# Drift direction in a heated rod

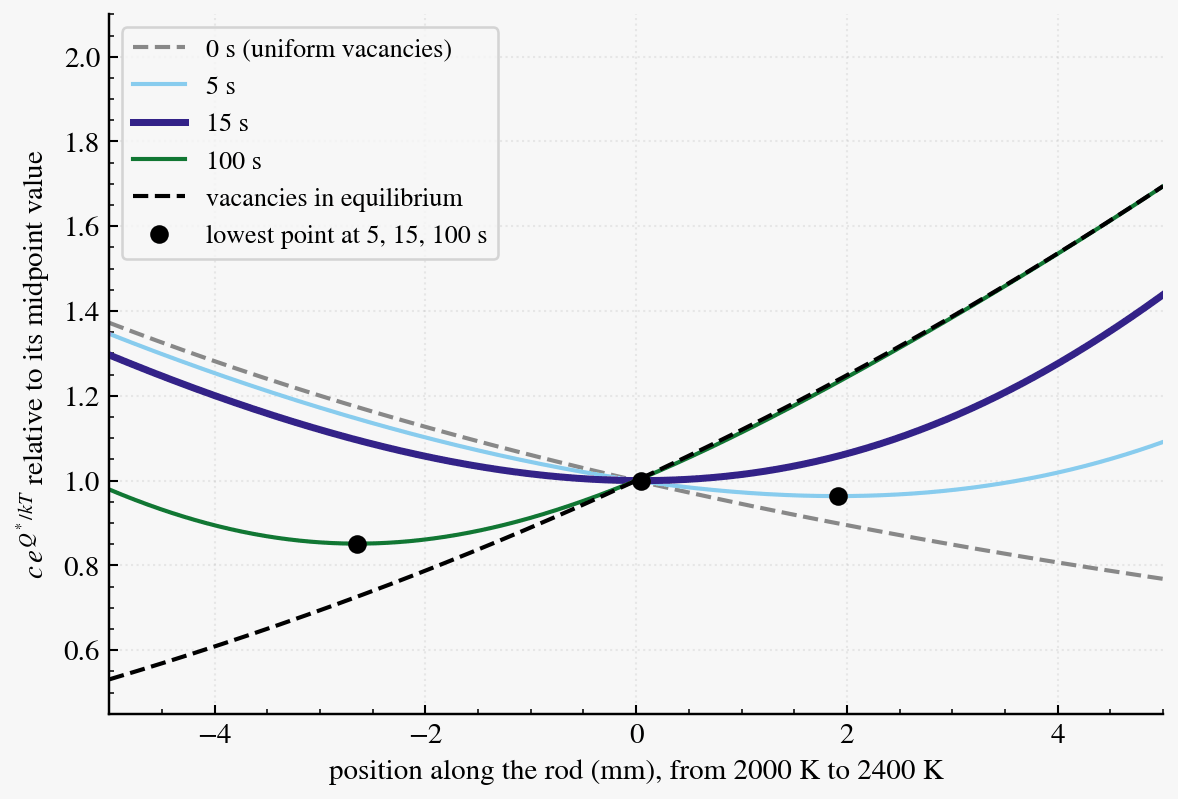

A model iridium rod, annealed at 2200 K, is suddenly given a temperature gradient. Its vacancy fraction $c$ then relaxes locally towards equilibrium. Atoms drift relative to the lattice at

$$v=D_v e^{-Q^*/kT}\frac{d}{dx}\left(c\,e^{Q^*/kT}\right),$$

where $D_v$ is the vacancy diffusivity and $Q^*=0.6$ eV the assumed atomic heat of transport. Positive $v$ points hotward.

On the green curve, compare −4 mm with −1 mm. Which way do the atoms drift?

**A.** Coldward at both, because $Q^*>0$.

**B.** Hotward at both, because the curve ends higher than it starts.

**C.** Coldward at −4 mm, hotward at −1 mm.

**D.** Hotward at −4 mm, coldward at −1 mm.

**Answer: C.** The two heights are nearly equal, but the slopes have opposite signs, and the prefactor is positive. Atoms drift away from the black dot on both sides.

- **A fails:** $Q^*$ biases jumps coldward, but at −1 mm the hotward rise in vacancies outweighs that bias.
- **B fails:** the end-to-end rise gives the drift direction only if $v$ has one sign along the rod. Here it changes sign.
- **D fails:** running down the curve is what vacancies do; atoms exchange places with them and go up it.